Lifshitz formula for the gas-surface coefficient C₃

Let a molecule sit at height z above a flat solid, in vacuum. At zero temperature and without retardation its interaction energy, counted from infinite separation, is

V(z) = −C₃/z³,
C₃ = (ħ/4π) ∫₀^∞ α(iξ) [ε(iξ) − 1]/[ε(iξ) + 1] dξ.

Here α is the polarisability volume: a field E induces the dipole d = 4πε₀αE. The vacuum permittivity is ε₀, the relative permittivity of the solid is ε, and fields vary as exp(−iωt). The model is a molecule with isotropic polarisability above an isotropic oxide half-space. Its numerical parameters are assumed, so the numbers below belong to the model.

You will derive the formula twice. At each "Predict", cover the lines that follow and commit to an answer.

1. What both routes need

Write Δ(ω) = [ε(ω) − 1]/[ε(ω) + 1]. In electrostatics, a charge q at height z₀ produces a reflected potential above the surface equal to that of a charge −Δq at depth z₀.

Represent both responses by sharp lines:

α(ω) = Σₙ aₙωₙ²/(ωₙ² − ω²),
Δ(ω) = Σₛ fₛωₛ²/(ωₛ² − ω²), with aₙ, fₛ ≥ 0.

For a solid with losses, the sum over s becomes an integral. Causality and passivity give the Kramers–Kronig form

Δ(iξ) = (2/π) ∫₀^∞ ω Im Δ(ω)/(ω² + ξ²) dω,

so the weight fₛ becomes (2/π) Im Δ(ω) dω/ω. Both responses are taken to fall as 1/ω² at high frequency.

2. Route A: shift of the zero-point energy

Step A1. The field that returns to the dipole.

Predict: does the image attract a dipole parallel to the surface, or repel it?

Let the source be at (x₀, y₀, z₀) and the field point at (x, y, z). Define

R = √[(x − x₀)² + (y − y₀)² + (z + z₀)²].

The reflected potential of a unit charge is −Δ/(4πε₀R). A dipole source brings a derivative with respect to the source position, and the field brings minus a derivative with respect to the field point. Hence

Eᵢ = (Δ/4πε₀) Σⱼ dⱼ ∂²(1/R)/∂xᵢ∂x₀ⱼ.

When the two points coincide, R = 2z and the mixed terms with i ≠ j vanish. What remains is

Eᵢ = gᵢΔdᵢ/(4πε₀), with g_x = g_y = 1/(8z³) and g_z = 1/(4z³).

For static Δ > 0 the returned field points along the dipole in all three cases. Every orientation is attracted.

Step A2. The coupled modes.

Predict: what condition lets the dipole oscillate with no external field?

The returned field must sustain the dipole that made it. Insert Eᵢ into dᵢ = 4πε₀αEᵢ:

Dᵢ(ω) = 1 − gᵢα(ω)Δ(ω) = 0.

The zeros of Dᵢ are the coupled frequencies. Its poles are the frequencies of the separate molecule and surface. Surface modes that do not couple to the dipole keep their frequencies and drop out of the difference.

Take gᵢα(0)Δ(0) < 1. The coupled oscillators are then stable, so the zeros are real. On the imaginary axis α and Δ decrease with |ξ|, so Dᵢ(iξ) stays positive.

Step A3. From a sum over modes to an integral.

Each mode holds the energy ħω/2. The interaction energy is therefore

U = (ħ/2) Σᵢ [sum of positive zeros of Dᵢ − sum of positive poles of Dᵢ].

By the argument principle, the bracket equals (1/2πi)∮ ω (d ln Dᵢ/dω) dω, taken counterclockwise around the right half-plane. Since Dᵢ − 1 falls as 1/ω⁴, the large arc contributes nothing. The remaining path runs down the imaginary axis. With ω = iξ the bracket becomes

−(1/2π) ∫₋∞^∞ ξ (d ln Dᵢ/dξ) dξ.

Predict: what does integration by parts do to the sign?

It removes the minus sign, and the boundary term vanishes. Because Dᵢ(iξ) is even in ξ,

U = (ħ/2π) Σᵢ ∫₀^∞ ln[1 − gᵢα(iξ)Δ(iξ)] dξ.

Step A4. The leading term at large z.

Use ln(1 − t) = −t to first order. The three geometric factors add to

1/(8z³) + 1/(8z³) + 1/(4z³) = 1/(2z³).

Therefore

U = −(ħ/4πz³) ∫₀^∞ α(iξ)Δ(iξ) dξ.

This is −C₃/z³ with the stated C₃.

3. Route B: exchange of a surface quantum

This route uses neither the coupled frequencies nor a contour. It quantises the surface field and applies second-order perturbation theory.

Step B1. The surface field.

Let k be a wavevector along the surface, k its length, ρ the lateral position and S the surface area. Outside the solid each surface mode obeys Laplace's equation, so its potential decays as exp(−kz). Write the potential operator as

φ = Σₖₛ Bₖₛ exp(ik·ρ − kz) (bₖₛ + b†₋ₖₛ),

where b†ₖₛ creates a quantum of energy ħωₛ and Bₖₛ is real.

Step B2. The amplitude B.

A charge q at (ρ₀, z₀) adds qφ(ρ₀, z₀) to the Hamiltonian. The linear response of the oscillators to this drive is

⟨φ(ρ, z)⟩ = −q Σₖₛ [2ωₛBₖₛ²/ħ(ωₛ² − ω²)] exp[ik·(ρ − ρ₀) − k(z + z₀)].

It must equal the image potential −Δq/(4πε₀R). The Fourier form of 1/R is

1/R = ∫ [d²k/(2π)²] (2π/k) exp[ik·(ρ − ρ₀) − k(z + z₀)].

Replace the sum over k by S∫d²k/(2π)² and compare the terms line by line:

Bₖₛ² = ħωₛfₛ/(4ε₀kS).

Predict: what energy should this amplitude give for a fixed charge q at height z?

Second-order theory gives −Σₖₛ q²Bₖₛ² exp(−2kz)/(ħωₛ). The k integral turns this into −q²Δ(0)/(16πε₀z), the classical image energy. The amplitude passes the test.

Step B3. The molecule.

The coupling is d·∇φ. Let the molecule have no permanent dipole. For the excited level n at energy ħωₙ, let μₙ² be the squared transition dipole along one axis, summed over the states of the level. Isotropy makes μₙ² the same for all axes and removes the cross terms.

The first-order energy vanishes because ⟨φ⟩ = 0 in the ground state of the surface. In second order, the intermediate states contain one excited molecule and one surface quantum.

Predict: how do the parallel and normal field components share the coupling?

The gradient has squared components kₓ², k_y² and k². The parallel pair adds to k², as much as the normal component alone. The squared matrix element is 2k²Bₖₛ²μₙ² exp(−2kz), so

U = −Σₙₛ Σₖ 2k²Bₖₛ²μₙ² exp(−2kz)/[ħ(ωₙ + ωₛ)].

Step B4. The sum over k.

Insert Bₖₛ² and use

∫ [d²k/(2π)²] k exp(−2kz) = (1/2π) ∫₀^∞ k² exp(−2kz) dk = 1/(8πz³).

The result is

U = −[1/(16πε₀z³)] Σₙₛ μₙ²fₛωₛ/(ωₙ + ωₛ).

The same perturbation theory for the free molecule gives 4πε₀α(ω) = Σₙ 2ωₙμₙ²/[ħ(ωₙ² − ω²)]. Comparison with the line form of α gives μₙ² = 2πε₀ħωₙaₙ. Thus

U = −(ħ/8z³) Σₙₛ aₙfₛωₙωₛ/(ωₙ + ωₛ).

Step B5. Back to the response functions.

Predict: the denominator ωₙ + ωₛ ties molecule and solid together. What can separate them?

Partial fractions give the integral

∫₀^∞ ωₙ²ωₛ² dξ/[(ωₙ² + ξ²)(ωₛ² + ξ²)] = (π/2) ωₙωₛ/(ωₙ + ωₛ).

Each factor on the left belongs to one partner. Multiply by aₙfₛ and sum: the left side becomes ∫₀^∞ α(iξ)Δ(iξ) dξ. Hence

U = −(ħ/4πz³) ∫₀^∞ α(iξ)Δ(iξ) dξ,

the same result as in Route A.

4. Numbers for the model

Give the molecule one line, with assumed α(0) = 10 Å³ and assumed ħωₐ = 10 eV. Give the oxide one electronic line:

ε(iξ) = 1 + (εₑ − 1)ωₑ²/(ωₑ² + ξ²),

with assumed εₑ = 3 and assumed ħωₑ = 12 eV. Inserting this into Δ leaves a single surface line with

f = (εₑ − 1)/(εₑ + 1), ωₛ = ωₑ√[(εₑ + 1)/2].

The energy ħωₛ is 17.0 eV, and the integral gives

C₃ = ħα(0) f ωₐωₛ/[8(ωₐ + ωₛ)] = 3.93 eV Å³.

At z = 0.5 nm the energy is V = −31.5 meV. The logarithmic formula of Step A3 gives an attraction larger by 0.23 percent, which measures the higher orders dropped in Step A4. The round-trip phase 2zωₛ/c is 0.0860, below one tenth.

Predict: a perfect reflector has Δ = 1 at all ξ. Is C₃ for the oxide the fraction f of the reflector's value?

No. The reflector gives ħωₐα(0)/8, so the ratio is fωₛ/(ωₐ + ωₛ) = 0.315, while f = 0.500. The oxide's reflection fades along the imaginary axis, and this lowers the ratio below f.

Now add a lattice line (εₛₜ − εₑ)ω_L²/(ω_L² + ξ²) to ε(iξ), with assumed static permittivity εₛₜ = 9 and assumed ħω_L = 0.06 eV. The static reflection factor rises from 0.500 to 0.800.

Predict: does C₃ rise by a similar fraction?

It rises by 0.90 percent. The lattice line changes Δ(iξ) mainly where ξ is below or comparable with ω_L, a narrow part of the range over which α(iξ) extends.

Adding the lattice line is the step plotted here: Δ(iξ) with and without that line, together with α(iξ)/α(0), for ħωₐ = 10 eV, εₑ = 3, ħωₑ = 12 eV, εₛₜ = 9 and ħω_L = 0.06 eV. The two Δ curves differ at low ξ and merge above ω_L, where α(iξ) is still close to its static value. The logarithmic axis stretches the low-frequency region, which is only a narrow part of the integral over ξ.

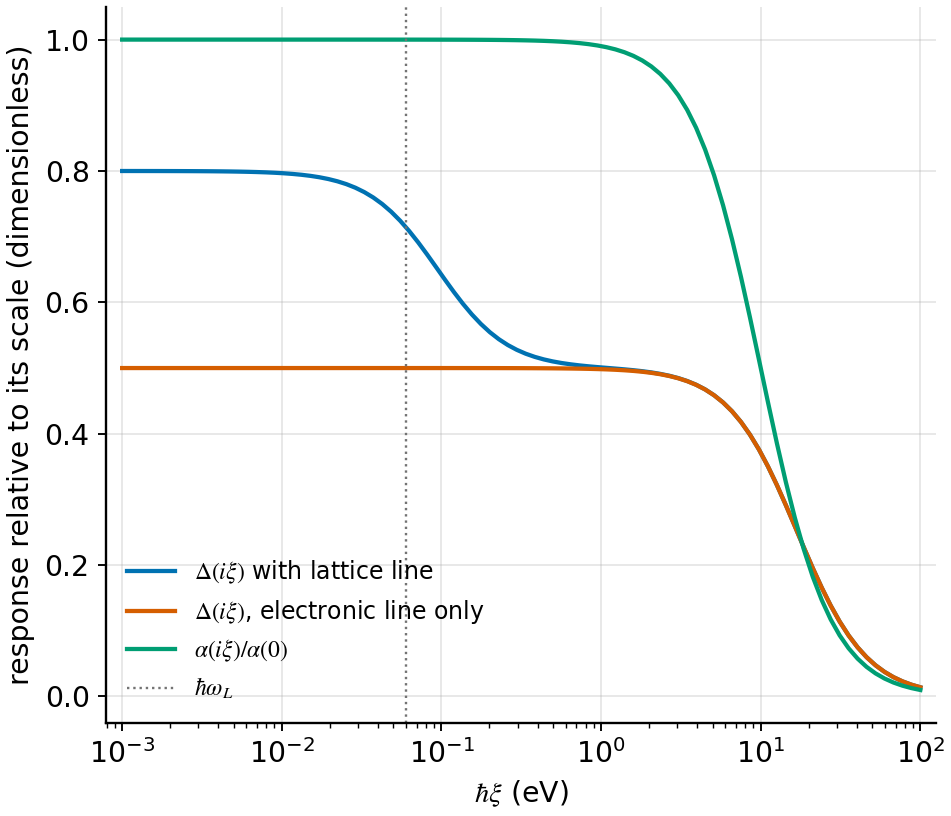

5. What each route assumes

Both routes assume:
– a flat, sharp boundary and a solid that fills the half-space;
– a local, isotropic, linear permittivity;
– a surface that responds as a set of harmonic modes;
– a point-like molecule with isotropic polarisability, no permanent dipole and no overlap with the solid;
– zero temperature, with molecule and surface in their ground state;
– electrostatic fields, so 2zω/c is small for the frequencies that carry the integral.

Route A further assumes:
– the molecule responds as a set of harmonic oscillators, so that its energy is a sum of ħω/2;
– the coupled system is stable, gᵢα(0)Δ(0) < 1;
– the logarithm is cut after its first term to obtain C₃.

Route B further assumes:
– the amplitudes of the surface modes are fixed by the image potential;
– the molecule has discrete excited levels, which may be spaced in any way;
– the coupling is weak enough for second-order perturbation theory.

Route A keeps repeated reflections until its last step. Route B drops them at the start but does not need a harmonic molecule. At order α the two give the same C₃.